# How thick is a methane film on graphite?

## Problem

A wafer carries a graphite layer. It is held at 100 K in methane vapour of pressure $P$, below the saturation pressure $P_0$ of the bulk liquid at the same temperature. A flat liquid-like film of thickness $d$ covers the graphite.

**Model.**

- Graphite fills the half-space below the film with uniform atomic density $n_S$. The film has the uniform molecular density $n_L=1/v$ of the bulk liquid.
- Dispersion energies add pair by pair. At separation $r$ a pair has energy $-C/r^6$, with $C=C_{LL}$ for two molecules and $C=C_{SL}$ for a molecule and a carbon atom.
- The vapour is an ideal gas whose attraction to the film is neglected. The liquid's chemical potential is taken as independent of pressure.
- The thickness is large compared with the molecular spacing $v^{1/3}$, so that sums over molecules become integrals.

**Data.**

| Quantity | Value | Origin |
|---|---|---|
| graphite $a$ | 2.461 Å | compiled value at 300 K, Wikipedia |
| graphite $c$ | 6.7076 Å | compiled value at 297 K, Lebedeva 2016 |
| volume per molecule $v$ | 0.06 nm³ | assumed |
| $C_{LL}$ | 0.08 meV nm⁶ | assumed |
| $C_{SL}$ | 0.04 meV nm⁶ | assumed |
| retardation length $\ell$, for part 4 | 100 nm | assumed |

The model keeps the two lattice constants unchanged at the film temperature.

**Tasks.**

1. Derive the relation between $P/P_0$ and $d$.
2. Find the Hamaker constant $A$ of graphite and vapour interacting across the film.
3. Find $d$ at $P/P_0=$ 0.99 and at $P/P_0=$ 0.999.
4. Replace the pair energy by $-C/[r^6(1+r/\ell)]$, with the same $\ell$ for both kinds of pair. Find the new power law for thick films, and correct the second thickness of part 3.

## Solution

### Step 1. One molecule above a half-space

Place a molecule at height $z$ above a half-space of density $n$. Count the atoms at distance $r$ from it. A sphere of radius $r>z$ around the molecule cuts the half-space in a cap of area $2\pi r(r-z)$.

> **Predict.** The pair energy falls as $r^{-6}$. With which power of $z$ does the total fall?

The integration runs over three dimensions, so three powers are lost:

$$
U(z)=-nC\int_z^\infty \frac{2\pi r(r-z)}{r^6}\,dr
=-2\pi nC\left(\frac{1}{3z^3}-\frac{1}{4z^3}\right)
=-\frac{\pi nC}{6z^3}.
$$

The unit of $nC$ is energy times volume, so $U$ is an energy.

### Step 2. From energy to chemical potential

Build the film by adding thin layers on top. A molecule added at height $d$ feels the liquid between $0$ and $d$, and the graphite below $0$. On bulk liquid, the same molecule would feel liquid in both regions.

> **Predict.** Which part of the interaction survives when you subtract the bulk liquid from the film?

The upper region is identical in both cases and cancels. What remains is graphite in place of liquid below $0$:

$$
\mu_{\text{film}}-\mu_0=-\frac{\pi D}{6d^3},\qquad D=C_{SL}n_S-C_{LL}n_L .
$$

Here $\mu_0$ is the chemical potential of the bulk liquid, which equals that of the vapour at $P_0$. The film is favoured over bulk liquid if $D>0$: the graphite must attract a molecule more strongly than the liquid that it replaces.

### Step 3. Bring in the Hamaker constant

The convention is as follows. The interaction energy per area of two half-spaces across a film is $F(d)=-A/(12\pi d^2)$, with $F\to0$ for $d\to\infty$. A positive $A$ means attraction, which thins the film.

An area of film gains $n_L\,\mathrm{d}d$ molecules per unit area when it thickens by $\mathrm{d}d$. Hence $dF/dd=n_L(\mu_{\text{film}}-\mu_0)$, and integration from $d$ to infinity gives

$$
F(d)=\frac{\pi n_L D}{12d^2}\quad\Longrightarrow\quad A=-\pi^2n_LD .
$$

> **Predict.** For $D>0$, is $A$ positive or negative, and does the film tend to thicken or to thin?

$A$ is negative. The energy $F$ is positive and falls as $d$ grows, so the two surfaces of the film repel each other and the film tends to thicken. What stops it is the undersaturated vapour.

### Step 4. Equilibrium with the vapour

For an ideal vapour, $\mu_{\text{vapour}}=\mu_0+kT\ln(P/P_0)$. Setting this equal to $\mu_{\text{film}}$, and using $\pi D=v|A|/\pi$, gives the Frenkel–Halsey–Hill isotherm for $A<0$:

$$
\boxed{\,kT\ln\frac{P_0}{P}=\frac{v|A|}{6\pi d^3}\,}
$$

This answers task 1.

### Step 5. The numbers for $A$

The hexagonal cell of AB-stacked graphite contains two layers with two atoms each. Its volume is $\tfrac{\sqrt3}{2}a^2c$, so

$$
n_S=\frac{4}{\tfrac{\sqrt3}{2}a^2c}.
$$

This is 114 nm⁻³. The liquid has $n_L=1/v=$ 16.7 nm⁻³.

The two parts of $D$ are

- $C_{SL}n_S=$ 4.55 meV nm³,
- $C_{LL}n_L=$ 1.33 meV nm³.

Their difference is $D=$ 3.21 meV nm³. It is positive, so the model film is favoured over bulk liquid. The Hamaker constant is

$A=-\pi^2n_LD=$ −529 meV $=$ −8.47 × 10⁻²⁰ J.

This answers task 2. Since the pair coefficients are assumed, $A$ belongs to the model.

### Step 6. The thickness

Solve the isotherm for $d$:

$$
d=\left[\frac{v|A|}{6\pi kT\ln(P_0/P)}\right]^{1/3}.
$$

The numerator is an energy times a volume and the denominator is an energy, so the bracket is a volume. At 100 K, $kT=$ 8.62 meV, and $v|A|/(6\pi kT)=$ 0.195 nm³.

For $P/P_0=$ 0.99, $\ln(P_0/P)=$ 0.0101, and therefore $d=$ 2.69 nm.

> **Predict.** Going to $P/P_0=$ 0.999 makes the logarithm smaller by a factor of 10.0. By what factor does the film thicken?

By the cube root of that factor, 2.16. The new logarithm is 0.00100, and $d=$ 5.80 nm.

Compare these with the premise of a thick film. The molecular spacing is $v^{1/3}=$ 0.391 nm, so the two films are 6.87 and 14.8 spacings thick. This answers task 3.

### Step 7. Switch on retardation

For two ground-state atoms in vacuum at zero temperature, the retarded attraction falls as $r^{-7}$ (Casimir and Polder). The assumed pair energy of task 4 has this limit:

$$
-\frac{C}{r^6(1+r/\ell)}\;\to\;
\begin{cases}
-C/r^6, & r\ll\ell,\\
-C\ell/r^7, & r\gg\ell.
\end{cases}
$$

> **Predict.** What power of $d$ replaces $d^{-3}$ in a very thick film?

Again three powers are lost, which leaves $d^{-4}$. To obtain the prefactor, repeat Step 1 with the new pair energy and substitute $t=z/r$. The energy of Step 1 is multiplied by

$$
f(s)=12\int_0^1\frac{t^3(1-t)}{t+s}\,dt,\qquad s=\frac{z}{\ell}.
$$

Polynomial division makes the integral elementary:

$$
f(s)=1-2s+6s^2+12s^3-12s^3(1+s)\ln\!\left(1+\frac1s\right).
$$

Both kinds of pair have the same $\ell$, so the same factor multiplies $D$. The isotherm becomes

$$
kT\ln\frac{P_0}{P}=\frac{v|A|}{6\pi d^3}\,f\!\left(\frac d\ell\right).
$$

For $s\to0$, $f\to1$ and the earlier law returns. For $s\to\infty$, the denominator $t+s$ tends to $s$, and $12\int_0^1t^3(1-t)\,dt=3/5$. Thus

$$
\boxed{\,kT\ln\frac{P_0}{P}\to\frac{v|A|\,\ell}{10\pi d^4}\qquad(d\gg\ell)\,}
$$

In this formula $A$ is still the unretarded constant of Step 3. The two limiting laws are equal at $d=3\ell/5=$ 60.0 nm.

### Step 8. Watch the exponent change

Define a local exponent by $p=-d\ln[\ln(P_0/P)]/d\ln d$, where the thickness is the variable and the temperature is fixed. Differentiating the isotherm of Step 7 gives

$$
p=3+\frac{12}{f(s)}\int_0^1\frac{t^3(1-t)\,s}{(t+s)^2}\,dt .
$$

> **Predict.** Can $p$ leave the interval from 3 to 4?

It cannot. The added integrand is that of $f$ times $s/(t+s)$, a factor between 0 and 1. The added term therefore lies between 0 and 1 as well. It tends to 0 for thin films ($s\to0$) and to 1 for thick films ($s\to\infty$).

How abruptly does the exponent change from 3 to 4 as the film thickens? The plot shows $p$ against $d$ for a fixed retardation length $\ell=$ 100 nm. The change is gradual and spreads over several decades of thickness, and at $d=3\ell/5$, where the two limiting laws are equal, $p$ is about halfway between them.

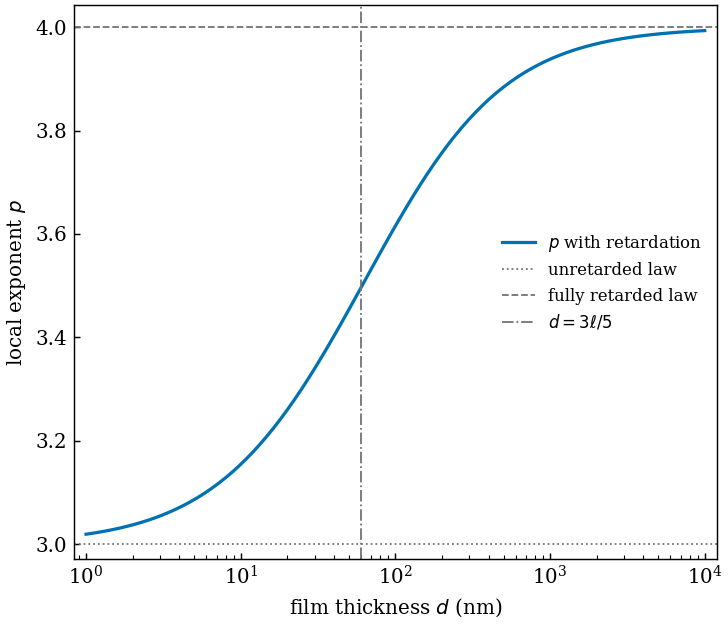

| $d$ (nm) | $f(d/\ell)$ | $\ln(P_0/P)$ | $p$ |
|---|---|---|---|
| 5 | 0.912 | 0.00142 | 3.09 |
| 50 | 0.528 | 8.25 × 10⁻⁷ | 3.45 |
| 500 | 0.106 | 1.66 × 10⁻¹⁰ | 3.88 |

### Step 9. Correct the second thickness

Let $d_0$ be the unretarded thickness at $P/P_0=$ 0.999, and write the corrected one as $d=y\,d_0$. Dividing the two isotherms at equal pressure leaves

$$
y^3=f\!\left(\frac{y\,d_0}{\ell}\right).
$$

> **Predict.** Is $y$ larger or smaller than 1?

Since $t/(t+s)<1$ in the integrand, $f<1$ for every $s>0$, and so $y<1$. Retardation weakens the attraction, and at the same pressure the film is thinner.

With $d_0/\ell=$ 0.0580, the root is $y=$ 0.966. The corrected thickness is $d=$ 5.61 nm instead of 5.80 nm, a reduction of 3.4 percent. This completes task 4.

## Answers

- **Isotherm:** $kT\ln(P_0/P)=v|A|/(6\pi d^3)$, for $A<0$ and unretarded pair energies.
- **Hamaker constant of the model:** $A=$ −8.47 × 10⁻²⁰ J.
- **Unretarded thickness:** 2.69 nm at $P/P_0=$ 0.99, and 5.80 nm at $P/P_0=$ 0.999.
- **Retarded limit:** $kT\ln(P_0/P)=v|A|\ell/(10\pi d^4)$ for $d\gg\ell$.
- **Thickness with retardation at $P/P_0=$ 0.999:** 5.61 nm.